The square-root law of the graded carry-select adder: examination question with solution

PREMISES

An n-bit adder is cut into K blocks, numbered k = 1, …, K from the least significant end. Block k has m_k ≥ 1 bits, and m_1 + … + m_K = n. The list (m_1, …, m_K) is called a partition.

P1. All operand bits and the carry into block 1 are valid at time 0.

P2. Every block, the first included, contains two ripple chains, one computing with carry-in 0 and one with carry-in 1. A chain takes t_r per bit, so its sum bits and its carry-out are all valid at time m_k t_r.

P3. The true incoming carry of a block is the select signal of two-way multiplexers, which pass on the sum bits and the carry-out of the matching chain. A multiplexer output is valid a time t_m after the later of its data and its select. The delay t_m does not depend on the block length.

P4. Times are assigned by these rules without regard to the operand values. Wires add no delay, and t_r and t_m are positive and independent of n.

Each multiplexer consists of two pass-transistor gates that feed a common node, followed by a restoring buffer. Its delay is taken as the Elmore delay of that node plus the buffer delay, t_m = R_p C_p + t_b. The model has the assumed values R_p = 5000 Ω for the conducting gate, C_p = 4 fF for the node, t_b = 20 ps for the buffer and t_r = 20 ps for a ripple bit. They give t_m = 40 ps. All numerical delays below belong to this model.

Define

ρ = t_m/t_r,   S = √(2 n t_r t_m).

The assumed values give ρ = 2. A partition is called graded if each block is ρ bits longer than the one before it.

QUESTION

(a) Find the delay T of an arbitrary partition.
(b) Solve the two-block adder in closed form, and find the fastest four-bit adder for ρ = 2.
(c) Prove a lower bound on T for any n. Find when it is attained, and show that the four-bit adder is the smallest with more than one block that attains it.
(d) Find the delay of a graded adder with an arbitrary first block, and its leading order for large n.
(e) Show that the leading order holds with whole-number block lengths for any ρ.
(f) Design the fastest 64-bit adder and compare it with the general law. Repeat for ρ = 3/2.
(g) Decide whether the law survives if the select delay grows in proportion to the block length.

SOLUTION

(a) Delay of a partition

Let T_k be the time at which the outputs of block k are valid, with T_0 = 0. The multiplexers of block k receive their data at m_k t_r and their select at T_(k−1), so

T_k = max(T_(k−1), m_k t_r) + t_m.   (1)

The times T_k increase with k, so the adder delay is T = T_K. The first step gives T_1 = m_1 t_r + t_m. Each further step adds t_m to all earlier candidates for the maximum and brings in one new candidate, m_k t_r + t_m. By induction,

T = max(D_1, …, D_K),   D_k = m_k t_r + (K − k + 1) t_m.   (2)

Here D_k is the delay of the path that ripples through block k and then passes the multiplexers of blocks k to K.

(b) The smallest model

For two blocks, (2) reads

T = max(m_1 t_r + 2t_m, (n − m_1) t_r + t_m).

The first entry rises with m_1 and the second falls. For n > ρ, the minimum over real m_1 therefore lies where they are equal:

m_1 = (n − ρ)/2,   m_2 = (n + ρ)/2,   T = n t_r/2 + 3t_m/2.   (3)

The two lengths differ by ρ, so the optimum is graded. Completing the square gives

T = S + t_m/2 + (√(n t_r/2) − √t_m)².

The square vanishes at n = 2ρ. For ρ = 2 this is a four-bit adder, and (3) gives the whole-number partition (1, 3).

Its timing follows from (1). The one-bit chain ends at t_r, and the first multiplexer delivers the carry at t_r + t_m = 3t_r. The three-bit chains of block 2 end at 3t_r as well, so local ripple and incoming select arrive together. The second multiplexer delivers the result at 5t_r.

Four bits have eight partitions, and (2) gives their delays:

Partition | T/t_r
(4) | 6
(1, 3) | 5
(2, 2) | 6
(3, 1) | 7
(1, 1, 2) | 7
(1, 2, 1) | 7
(2, 1, 1) | 8
(1, 1, 1, 1) | 9

Answer: the fastest partition is (1, 3), with T = 100 ps. Since S = 80 ps for four bits, this adder satisfies T = S + t_m/2 with no remainder.

(c) The general lower bound

The largest of the D_k is at least their mean. The lengths add up to n, and the multiplexer counts K − k + 1 add up to K(K + 1)/2. Hence

T ≥ n t_r/K + (K + 1) t_m/2.   (4)

Completing the square as in (b), the right side equals

S + t_m/2 + (√(n t_r/K) − √(K t_m/2))².

Every partition therefore obeys

T ≥ S + t_m/2.   (5)

Equality in (5) requires two conditions, which together are also sufficient.

First, (4) must be an equality, so all D_k must be equal. By (2),

D_(k+1) − D_k = (m_(k+1) − m_k) t_r − t_m,

and this vanishes for all k precisely when the partition is graded, m_k = m_1 + (k − 1)ρ. For such a partition, induction in (1) gives T_k = m_1 t_r + k t_m, which for k < K equals m_(k+1) t_r. In every block after the first, ripple and select thus arrive together. The word length and delay of a graded adder are

n = K m_1 + ρK(K − 1)/2,   T = m_1 t_r + K t_m.   (6)

Second, the square must vanish, which means n = ρK²/2. Comparison with (6) then fixes m_1 = ρ/2. The adders that attain (5) are therefore

m_k = (k − 1/2)ρ,   n = ρK²/2,   T = (K + 1/2) t_m = S + t_m/2.   (7)

These lengths are whole numbers if and only if ρ is an even whole number. The smallest such ratio is ρ = 2, and more than one block means K ≥ 2. Hence n = ρK²/2 ≥ 4, with equality for the partition (1, 3).

Answer: T ≥ S + t_m/2, attained by the family (7), whose smallest member with more than one block is the adder of (b). For ρ = 2 the lengths are the odd numbers, and the square root expresses the fact that the first K odd numbers add up to K²: the word length grows as K² while the delay grows linearly in K.

(d) Graded adder with any first block

Put u = m_1 t_r − t_m/2. By (6), T − t_m/2 = u + K t_m. Squaring,

(T − t_m/2)² = u² + 2t_r t_m K m_1 + K(K − 1) t_m².

By the first equation of (6), the last two terms add up to 2 n t_r t_m = S². Since T > t_m/2, the positive root applies:

T = t_m/2 + √(S² + u²).   (8)

Dividing by S gives

T/S = (t_m/2)/S + √(1 + u²/S²).

As S grows in proportion to √n, this ratio tends to 1 if and only if m_1/√n tends to 0.

Answer: a graded adder has the delay (8). It tends to √(2 n t_r t_m) to leading order provided the first block grows more slowly than √n, and in particular if the first block has a fixed length.

(e) Whole-number lengths for any ρ

Write ⌈x⌉ for the smallest whole number not below x, and choose

K = ⌈√(2n/ρ)⌉,   m_k = ⌈(k − 1/2)ρ⌉.   (9)

These blocks hold at least ρK²/2 ≥ n bits. Rounding lengthens each block by less than one bit, so by (2) every path satisfies

D_k < (k − 1/2) t_m + t_r + (K − k + 1) t_m = (K + 1/2) t_m + t_r.

The choice of K gives K t_m < S + t_m. Now remove the surplus bits from the most significant end, deleting any block that becomes empty. This shortens blocks and removes multiplexers, so it raises no D_k. Together with (5), the least delay T_min over all partitions obeys

S + t_m/2 ≤ T_min < S + 3t_m/2 + t_r.   (10)

Answer: both bounds differ from S by amounts independent of n, so T_min/S tends to 1 for every positive ρ.

(f) The 64-bit adder

With ρ = 2, the condition n = ρK²/2 gives the whole number K = 8. The adder belongs to the family (7), so it attains the lower bound, and by (c) no other partition does. Stepping through (1) gives the following times in ps.

k | m_k | ripple ends | select arrives | output valid
1 | 1 | 20 | 0 | 60
2 | 3 | 60 | 60 | 100
3 | 5 | 100 | 100 | 140
4 | 7 | 140 | 140 | 180
5 | 9 | 180 | 180 | 220
6 | 11 | 220 | 220 | 260
7 | 13 | 260 | 260 | 300
8 | 15 | 300 | 300 | 340

The delay is T = 340 ps. The leading-order law gives S = 320 ps, and the difference is t_m/2.

Within the family (7), S = K t_m and T/S = (K + 1/2)/K. The next table shows the approach to the law for ρ = 2, together with the delay n t_r of a single ripple chain without multiplexers. Times are in ps.

K | n | S | T | T/S | n t_r
2 | 4 | 80 | 100 | 1.25000 | 80
4 | 16 | 160 | 180 | 1.12500 | 320
8 | 64 | 320 | 340 | 1.06250 | 1280
16 | 256 | 640 | 660 | 1.03125 | 5120

The graded adder takes (K + 1/2) t_m and the single chain K² t_m/2, so the graded adder is the faster of the two from K = 3 on.

The two bounds (10) close in on the law S as the word length grows, so on logarithmic axes the least delay approaches a line of slope 1/2, while the single ripple chain rises with slope 1. The delays are plotted against n for t_r = 20 ps and t_m = 40 ps. The points are the graded adders of the table, which lie exactly on the lower bound.

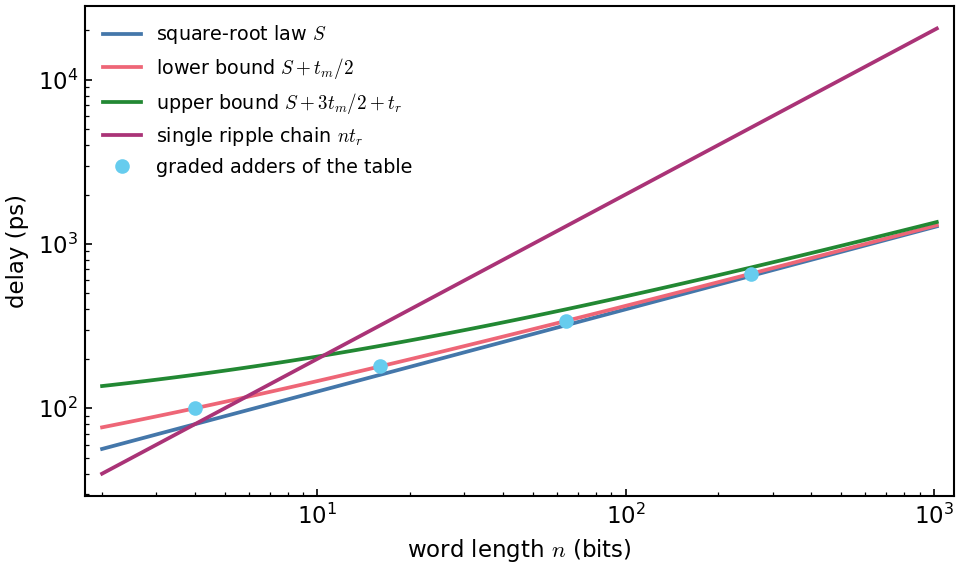

The condition on the first block can be seen at 64 bits. The partition (13, 15, 17, 19) is graded too, but it has u = 240 ps, and (8) gives T = 420 ps.

The gain from grading follows by comparison with equal blocks. For these D_1 is the longest path, so

T = n t_r/K + K t_m ≥ 2√(n t_r t_m) = S√2.

This delay is convex in K and has its minimum at K = √(n/ρ) = 5.66. The neighbouring divisors of 64 are 4 and 8, and both give 480 ps. Grading lowers the delay by 140 ps.

For ρ = 3/2, take an assumed buffer delay of 10 ps, so that t_m = 30 ps and S = 277.1 ps. Then (10) reads

292.1 ps ≤ T_min < 342.1 ps.

Rule (9) gives 10 blocks holding 80 bits. Removing the surplus leaves the nine blocks

(1, 3, 4, 6, 7, 9, 10, 12, 12),

for which (2) gives T = 300 ps. With ρ = 3/2 every path delay is a multiple of t_r/2. The next lower multiple, 290 ps, violates the lower bound, so this partition is a fastest one.

Answer: the least delay of the model is 340 ps for ρ = 2 and 300 ps for ρ = 3/2. These exceed the leading-order law by 6.25 % and 8.25 % respectively.

(g) Select delay proportional to block length

Change P3 so that the gate load of the pass transistors delays the select of block k by a further t_f m_k, with a constant t_f > 0. Equation (1) becomes

T_k = max(T_(k−1) + t_f m_k, m_k t_r) + t_m.

Each step now adds at least t_f m_k + t_m. Summing over the blocks gives T ≥ n t_f + K t_m for every partition, and therefore

T/S ≥ t_f √(n/(2 t_r t_m)),

which grows without bound as n increases.

In a graded partition with t_f ≤ t_r, block 1 is unaffected and every later block waits for its select. The delay then rises by (n − m_1) t_f. For the eight-block adder of (f) and an assumed t_f = 1 ps, it becomes 403 ps.

Answer: with this load the delay grows at least linearly in n, and the law fails. Under P1 to P4, where t_m is independent of block length, the least delay is √(2 n t_r t_m) to leading order, with the remainder bounded by (10).